Invariance identities for exchange–correlation kernels and response functions

Problem. Derive the identities that translation, rotation and uniform scaling impose on the exchange–correlation kernel, and the identity that translation imposes on the static density response functions. Apply the translation identity to a long-range kernel −α/q² paired with the local density approximation (LDA), and evaluate the outcome for a model of silicon.

Step 1. Premises and conventions

Hartree atomic units are used. Densities are summed over spin, responses are static, and ∇′ acts on r′. Up to Step 7 the system is finite and integrals run over all space.

P1. N electrons have the Hamiltonian H = T + W + Σ_i v(r_i), where T is the kinetic energy, W the Coulomb repulsion and v the external potential. The ground state is bound and nondegenerate. Its density n is smooth and positive, and it decays fast enough for surface terms at infinity to vanish. First-order perturbation theory applies to perturbations proportional to a component of ∇v.

P2. The same density is the ground-state density of N noninteracting electrons in the Kohn–Sham potential v_s = v + v_H + v_xc. This system also meets the conditions of P1, with v_s in place of v.

P3. The functionals are defined by constrained search. F[n] is the minimum of ⟨T + W⟩ over antisymmetric wave functions of density n. T_s[n] is the minimum of ⟨T⟩ over Slater determinants of density n, attained by a determinant Φ[n] that is unique up to a phase. Then

E_H[n] = (1/2) ∫∫ n(r) n(r′)/|r − r′| dr dr′,
E_xc[n] = F[n] − T_s[n] − E_H[n],
E_x[n] = ⟨Φ[n]|W|Φ[n]⟩ − E_H[n].

P4. Let E stand for any of E_xc, E_x and E_H. It is twice continuously differentiable near n, for smooth variations φ of compact support and along the transformations of Step 2. Its potential and kernel are

v_E(r) = δE/δn(r),   f_E(r,r′) = δv_E(r)/δn(r′) = f_E(r′,r).   (1)

They are written v_xc and f_xc, v_x and f_x, v_H and f_H in the three cases.

The constrained search defines E for ∫n dr = N, whereas (1) also involves variations that change this integral. By convention, E is extended to neighbouring densities in a way that preserves the transformation laws of Step 2. Such an extension exists: assign to n the value of E at the renormalised density Nn/∫n dr. The transformations below conserve ∫n dr and commute with multiplication by a constant, so this extension obeys the same laws as E.

Step 2. Transformation laws of the functionals

Let e be a fixed unit vector and λ a real parameter. Define three families of densities, each equal to n at λ = 0:

translation:  n_λ(r) = n(r + λe),
rotation:  n_λ(r) = n(O_λ r), with O_λ the rotation by the angle λ about e,
scaling:  n_λ(r) = γ³ n(γr), with γ = exp(λ).

For a translation or a rotation, apply the same change of coordinates to every electron. This maps the wave functions of density n one-to-one onto those of density n_λ, and it maps determinants onto determinants. The Laplacian and the distances |r_i − r_j| are unchanged, so ⟨T⟩ and ⟨W⟩ are unchanged. The two searches therefore run over the same sets of values. Hence F, T_s and ⟨Φ|W|Φ⟩ are invariant, and so is E_H, by a change of integration variables. It follows that

E[n_λ] = E[n]   (translation or rotation; E = E_xc, E_x or E_H).   (2)

For scaling, use the map

Ψ_γ(r_1, …, r_N) = γ^(3N/2) Ψ(γr_1, …, γr_N).

It preserves the norm and turns the density n into γ³n(γr). Substituting γr_i as integration variables shows that ⟨T⟩ is multiplied by γ² and ⟨W⟩ by γ. Every kinetic energy in the search for T_s is multiplied by the same positive factor, so the minimiser for n_λ is the scaled minimiser for n. Its Coulomb energy is γ⟨Φ[n]|W|Φ[n]⟩. The same substitution gives E_H[n_λ] = γE_H[n]. Therefore

E[n_λ] = exp(λ) E[n]   (scaling; E = E_x or E_H).   (3)

In the search for F the two terms acquire different factors, γ² and γ. The argument does not carry over to F, and (3) is not asserted for E_xc.

Step 3. A general lemma

Equations (2) and (3) have the common form E[n_λ] = exp(pλ)E[n], with p = 0 or p = 1. In each case the derivative of n_λ at λ = 0 is Dn, where the generator D is a linear first-order differential operator that does not depend on n. Differentiating with respect to λ at λ = 0 by the chain rule gives

∫ v_E(r) (Dn)(r) dr = p E[n].   (4)

This holds for every density near n. Replace n by n + εφ and differentiate with respect to ε at ε = 0. On the left, both the potential and the factor Dn vary. By (1),

∫∫ (Dn)(r) f_E(r,r′) φ(r′) dr dr′ + ∫ v_E(r) (Dφ)(r) dr = p ∫ v_E(r) φ(r) dr.

In the first term, exchange the names r and r′ and use the symmetry of the kernel. In the second, integrate by parts, which defines the adjoint D† through ∫ v_E Dφ dr = ∫ φ D†v_E dr. There is no surface term because φ has compact support. Collecting terms,

∫ φ(r) [ ∫ f_E(r,r′) (Dn)(r′) dr′ + D†v_E(r) − p v_E(r) ] dr = 0.

Since φ is arbitrary, the bracket vanishes:

∫ f_E(r,r′) (Dn)(r′) dr′ = (p − D†) v_E(r).   (5)

If the variations are restricted to ∫φ dr = 0, the same argument shows that the bracket is independent of r. Without the extension chosen in Step 1, (5) therefore holds up to an additive constant.

Step 4. The three kernel identities

(a) Translation. Differentiating n(r + λe) gives D = e·∇. One integration by parts gives D† = −e·∇, and p = 0. Equation (5) becomes

∫ f_xc(r,r′) e·∇′n(r′) dr′ = e·∇v_xc(r).

The direction e is arbitrary, so

∇v_xc(r) = ∫ f_xc(r,r′) ∇′n(r′) dr′.   (6)

Equation (4), integrated by parts, gives ∫ n ∇v_xc dr = 0. Thus (6) is the functional derivative of the statement that the net exchange–correlation force vanishes.

(b) Rotation. To first order, O_λ r = r + λ e × r. Hence

D = (e × r)·∇ = e·(r × ∇),

by the cyclic property of the triple product. The field e × r has zero divergence, so

D†v_E = −∇·[(e × r) v_E] = −(e × r)·∇v_E = −Dv_E.

With p = 0 and e arbitrary, (5) gives

r × ∇v_xc(r) = ∫ f_xc(r,r′) r′ × ∇′n(r′) dr′.   (7)

Here (4) states that the net torque vanishes, ∫ n r × ∇v_xc dr = 0. Moving the origin by a vector r_0 changes each side of (7) by the cross product of −r_0 with the corresponding side of (6). So (7) holds about any origin. By (2), identities (6) and (7) also hold for exchange alone, and by subtraction for the correlation energy E_xc − E_x.

(c) Scaling. Differentiating exp(3λ) n(exp(λ) r) at λ = 0 gives D = 3 + r·∇. Since ∇·r = 3,

D†v_E = 3v_E − ∇·(r v_E) = 3v_E − 3v_E − r·∇v_E = −r·∇v_E.

With p = 1, equation (5) gives

v_x(r) + r·∇v_x(r) = ∫ f_x(r,r′) (3 + r′·∇′) n(r′) dr′.   (8)

In this case (4) is the exchange virial relation, E_x = −∫ n r·∇v_x dr.

Step 5. Two special cases needed later

The Hartree energy obeys both (2) and (3). Its kernel is f_H = 1/|r − r′|, so (6), (7) and (8) hold for the pair v_H, f_H. In particular,

∇v_H(r) = ∫ ∇′n(r′)/|r − r′| dr′.   (9)

The LDA has the form E = ∫ g(n(r)) dr, where g is the exchange–correlation energy per volume of the uniform electron gas. With primes on g denoting derivatives with respect to n,

v_LDA(r) = g′(n(r)),   f_LDA(r,r′) = g″(n(r)) δ(r − r′).

The chain rule gives ∇v_LDA = g″∇n, which is (6). Taking the cross product with r gives (7). For the exchange part,

g_x = −(3/4)(3/π)^(1/3) n^(4/3),   v_x = −(3n/π)^(1/3),   g_x″ = v_x/(3n).   (10)

The right side of (8) is then g_x″(3n + r·∇n) = v_x + r·∇v_x, which equals the left side. The LDA potential and the LDA kernel thus form a pair that satisfies the identities.

Step 6. The response identities

The response function is defined by δn(r) = ∫ χ(r,r′) δv(r′) dr′. Let n̂(r) = Σ_i δ(r − r_i) be the density operator. Let |k⟩ be the eigenstates of H, with energies E_k and ground state |0⟩; sums over k include the continuum. A perturbation δV = ∫ n̂(r′) δv(r′) dr′ changes the ground state, to first order, by

Σ_(k≠0) |k⟩ ⟨k|δV|0⟩/(E_0 − E_k).

The denominators are nonzero because the ground state is nondegenerate. Forming the first-order change of ⟨n̂(r)⟩ gives

χ(r,r′) = 2 Re Σ_(k≠0) ⟨0|n̂(r)|k⟩ ⟨k|n̂(r′)|0⟩/(E_0 − E_k).   (11)

Introduce Q = Σ_i e·∇_i, which generates a common translation of all electrons and satisfies Q† = −Q. It commutes with T. It also commutes with W, which depends on differences of positions. What remains of its commutator with H is

[Q,H] = Σ_i e·∇v(r_i) = ∫ n̂(r′) e·∇′v(r′) dr′.

Take the matrix element between ⟨k| and |0⟩:

∫ ⟨k|n̂(r′)|0⟩ e·∇′v(r′) dr′ = ⟨k|QH − HQ|0⟩ = (E_0 − E_k) ⟨k|Q|0⟩.

When (11) is applied to e·∇v, the energy denominators therefore cancel:

∫ χ(r,r′) e·∇′v(r′) dr′ = 2 Re Σ_(k≠0) ⟨0|n̂(r)|k⟩ ⟨k|Q|0⟩.

The missing term k = 0 is n(r)⟨0|Q|0⟩. Its real part is zero, because Q is anti-Hermitian, so it may be added to the sum. Completeness then gives

2 Re ⟨0|n̂(r)Q|0⟩ = ⟨0|n̂(r)Q − Q n̂(r)|0⟩.

The commutator in this expression is

[n̂(r),Q] = −Σ_i e·∇_i δ(r − r_i) = e·∇n̂(r),

where the last gradient acts on r. Its expectation value is e·∇n(r). Since e is arbitrary,

∇n(r) = ∫ χ(r,r′) ∇′v(r′) dr′.   (12)

In words, replacing v(r) by v(r + λe) replaces n(r) by n(r + λe) to first order in λ.

The interaction entered the proof through the fact that it commutes with Q. This remains true when W is set to zero. By P2 the proof therefore applies to the Kohn–Sham system, whose density is the same n and whose response function is χ_s:

∇n(r) = ∫ χ_s(r,r′) ∇′v_s(r′) dr′.   (13)

Equations (6), (7), (8), (12) and (13) are the required identities. They hold under P1 to P4, with the extension convention of Step 1.

Step 7. A potential and a kernel chosen separately

Let an approximate potential v_app be combined with a symmetric kernel f_app that need not be its functional derivative. Define the residual of (6),

R(r) = ∫ f_app(r,r′) ∇′n(r′) dr′ − ∇v_app(r).   (14)

It has two consequences.

First, consider the response. In operator notation, where a product implies integration over the shared variable, the linearised Kohn–Sham equations read

δn = χ_s [δv + (f_H + f_app) δn].

Provided the inverse exists, their solution is δn = χ_app δv, with

χ_app = [1 − χ_s (f_H + f_app)]⁻¹ χ_s.

Let n be the self-consistent density in v_s = v + v_H + v_app, and let this system meet the conditions of P2. Then (13) holds for it, because its proof made no use of the origin of v_s. Insert (9) for ∇v_H, and use (14) to write ∇v_app = f_app∇n − R:

∇n = χ_s [∇v − R + (f_H + f_app) ∇n].

This is the linearised equation with δv = ∇v − R and δn = ∇n. Hence

χ_app ∇v = ∇n + χ_app R.   (15)

For R = 0, equation (12) is recovered from (6) and (13). Otherwise the density predicted for a rigid shift of the external potential differs from the rigidly shifted density by λ e·χ_app R, to first order in λ.

Second, consider the energy. Through second order, the pair assigns to a density change δn the exchange–correlation energy change

∫ v_app δn dr + (1/2) ∫∫ δn(r) f_app(r,r′) δn(r′) dr dr′.

For a rigid shift, δn = λ∂n + (λ²/2)∂²n + …, with ∂ = e·∇. The term of order λ² is Kλ²/2, where

K = ∫ v_app ∂²n dr + ∫∫ ∂n(r) f_app(r,r′) ∂′n(r′) dr dr′.

Integrating the first term by parts turns it into −∫ ∂v_app ∂n dr. Comparison with (14) gives

K = ∫ (e·∇n)(e·R) dr.   (16)

By (2), a rigid shift leaves E_xc unchanged. A nonzero K is therefore a spurious stiffness against translation.

Step 8. The translation identity in a crystal

For a crystal, add the following premise.

P5. E is the energy per primitive cell, of volume Ω, as a functional of a lattice-periodic density with a fixed number of electrons per cell. It is invariant under translations and twice continuously differentiable, and its potential is periodic.

A translated density has the same lattice and the same number of electrons per cell. Step 3 can therefore be repeated with integrals over one cell and with periodic φ of zero mean. Surface terms on opposite faces cancel. As shown in Step 3, the restriction to zero mean leaves a constant undetermined, so (6) holds for each Fourier component with a nonzero reciprocal lattice vector G.

Write n(r) = Σ_G n_G exp(iG·r), and likewise for potentials. Let f_GG′(q) be the kernel matrix that connects a density wave of wave vector q + G′ to a potential wave of wave vector q + G. Periodic variations have q = 0. The gradient multiplies n_G by iG, and after cancelling the factor i, (6) reads

G v_xc,G = Σ_(G′≠0) f_GG′(0) G′ n_G′   for G ≠ 0.   (17)

The element G = G′ = 0, called the head, does not occur in (17). In the crystal, R denotes the part of (14) with zero mean, and K in (16) is taken per cell.

Step 9. The long-range kernel paired with the LDA

With a dimensionless constant α > 0, the long-range kernel is

f_LR(r,r′) = −α/(4π|r − r′|) = −(α/4π) f_H(r,r′).

The Fourier transform of 1/|r| is 4π/q², so that of f_LR is −α/q². In the crystal its matrix is −α δ_GG′/|q + G|². By (9),

∫ f_LR(r,r′) ∇′n(r′) dr′ = −(α/4π) ∇v_H(r),   (18)

with Fourier components −α iG n_G/|G|². Keep the potential v_LDA and consider three kernels.

Pair A has the kernel f_LR alone. Equation (17) then requires v_LDA,G = −α n_G/|G|² for every G ≠ 0. With n̄ the mean density, this is the condition

∇²v_LDA = α (n − n̄).

It ties the local potential to the density through a Poisson equation, which the density of Step 10 is shown to violate for every constant α.

Pair B has the kernel f_LDA + f_LR. By Step 5 the LDA kernel reproduces ∇v_LDA by itself, so the residual is the whole of (18):

R = −(α/4π) ∇v_H.

Insert its Fourier components in (16) and use Parseval's theorem:

K = −αΩ Σ_(G≠0) (e·G)² |n_G|²/|G|².

Summing over three orthogonal directions replaces (e·G)² by |G|², so

K_x + K_y + K_z = −αΩ Σ_(G≠0) |n_G|² = −α ∫_cell (n − n̄)² dr.   (19)

This is negative for every nonuniform density. Pair B therefore violates (6) in every crystal with a nonuniform density.

Pair C has the kernel f_LDA plus the head of f_LR alone. The head does not enter (17), so the periodic residual is R = 0 for every α. Equation (17), which involves the kernel at q = 0 alone, therefore places no restriction on α in this pair.

The violation in pair B arises from the pairing. The kernel f_LR is the second derivative of the invariant functional −(α/4π)E_H. If the corresponding potential −(α/4π)v_H is added to v_LDA, its gradient cancels (18) in (14), and R = 0 is restored.

Step 10. Numerical illustration: a model of silicon

Take a model crystal with the diamond structure and 8 valence electrons per primitive cell. Its assumed parameters are a cubic lattice constant a = 5.4 Å, a density modulation β = 0.8 and a kernel strength α = 0.2. The LDA is taken as its exchange part (10). The residuals and the stiffness below belong to this model. The residual (14) is defined for any density, so the model density is prescribed:

n = n̄ (1 + βs),   s = cos ξ cos η cos ζ + sin ξ sin η sin ζ,

where (ξ, η, ζ) = (2π/a) r, Ω = a³/4 and n̄ = 8/Ω.

The function s equals 1 at the atomic sites r = 0 and r = (a/4)(1, 1, 1), and it equals −1 at r = (a/2)(1, 1, 1). By the Cauchy–Schwarz inequality,

|s| ≤ |cos ξ cos η| + |sin ξ sin η| ≤ 1,

so the density is positive. The mean of s is zero. In s² each squared product has the mean 1/8 and the cross term has the mean zero, so the mean of s² is 1/4.

The Fourier components of s lie at the eight vectors (2π/a)(±1, ±1, ±1), which have the common squared length G² = 3(2π/a)². On n − n̄ = n̄βs, and hence on ∇n, f_LR therefore acts as multiplication by −α/G². In atomic units,

Ω = 266,   n̄ = 0.0301,   G² = 1.14,
g_x″(n̄) = −3.39,   −α/G² = −0.176.

Since ∇v_x = g_x″∇n, and g_x″ is negative and proportional to n^(−2/3), the long-range term can be written

∫ f_LR(r,r′) ∇′n(r′) dr′ = −(α/G²) ∇n = ρ ∇v_x,

ρ = ρ_0 (1 + βs)^(2/3),   ρ_0 = α/(G² |g_x″(n̄)|) = 0.0519.

Over the cell, ρ runs from 0.0177 at s = −1 to 0.0767 at s = 1. The residuals are

pair A: R = (ρ − 1) ∇v_x,
pair B: R = ρ ∇v_x,
pair C: R = 0.

At the point r = (a/4, 0, 0), s = 0 and the density gradient lies along x, with ∂n/∂x = −2πβn̄/a. The left side of (6) there is ∂v_x/∂x = 2.59 eV/Å. The right side and the residual are

pair A: right side 0.134 eV/Å, residual −2.45 eV/Å;
pair B: right side 2.72 eV/Å, residual 0.134 eV/Å;
pair C: right side 2.59 eV/Å, residual 0.

In pair A the kernel supplies less than a tenth of the required gradient wherever that gradient is nonzero. The residual at the chosen point would vanish for α = G²|g_x″(n̄)| = 3.86. With that value ρ = (1 + βs)^(2/3), which differs from 1 wherever s ≠ 0. No constant α makes pair A satisfy (6) throughout the cell.

How closely does each kernel follow the gradient that (6) requires as the density falls from its maximum to its minimum? The plot shows the x component of both sides along r = (x, 0, 0), for a = 5.4 Å, β = 0.8 and α = 0.2: the right side coincides with the left for pair C, lies slightly above it for pair B, and lies far below it for pair A. Raising α to 3.86 makes pair A agree at x = a/4, but it then overshoots where n > n̄ and falls short where n < n̄.

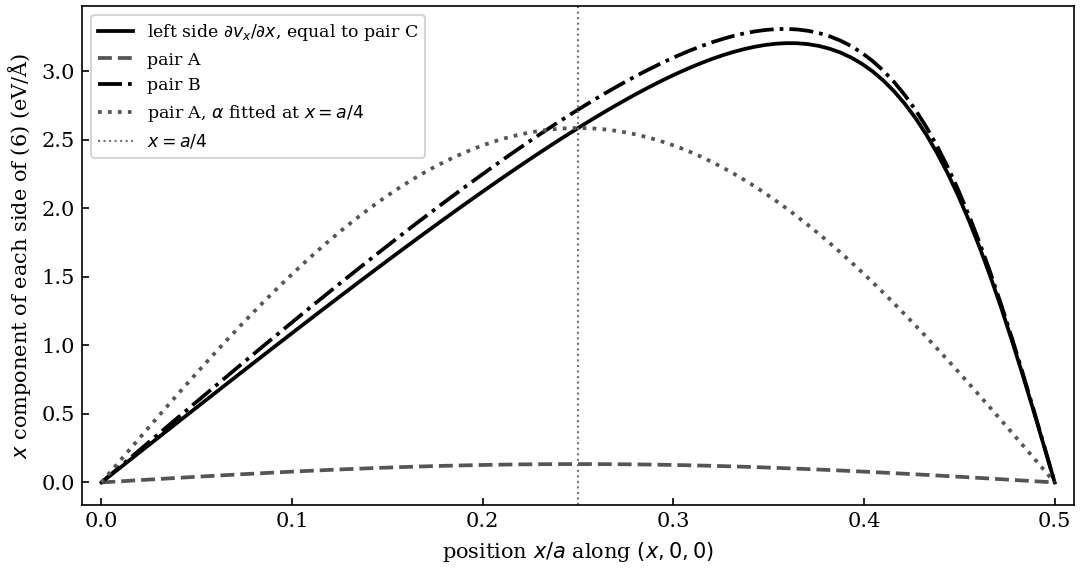

For pair B, s is symmetric under permutations of ξ, η and ζ, so K_x = K_y = K_z. The integral in (19) is Ωn̄²β²/4, and each direction has the stiffness

K = −αΩn̄²β²/12 = −0.250 eV/Å² per cell.

To set a scale for K, take the zone-centre optical vibration of silicon, in which the two atoms of a cell, each of mass M = 28 amu, move by +λ and −λ. Its harmonic energy per cell is (1/2)(2Mω²)λ². The compiled transverse optical wavenumber is ν = 517 cm⁻¹ (Ioffe Institute). With ω = 2πcν and c the speed of light, 2Mω² = 55.0 eV/Å². In the model, pair B thus assigns to a rigid translation, whose stiffness must be zero by (2), a negative stiffness whose magnitude is 0.45 % of that of the optical vibration.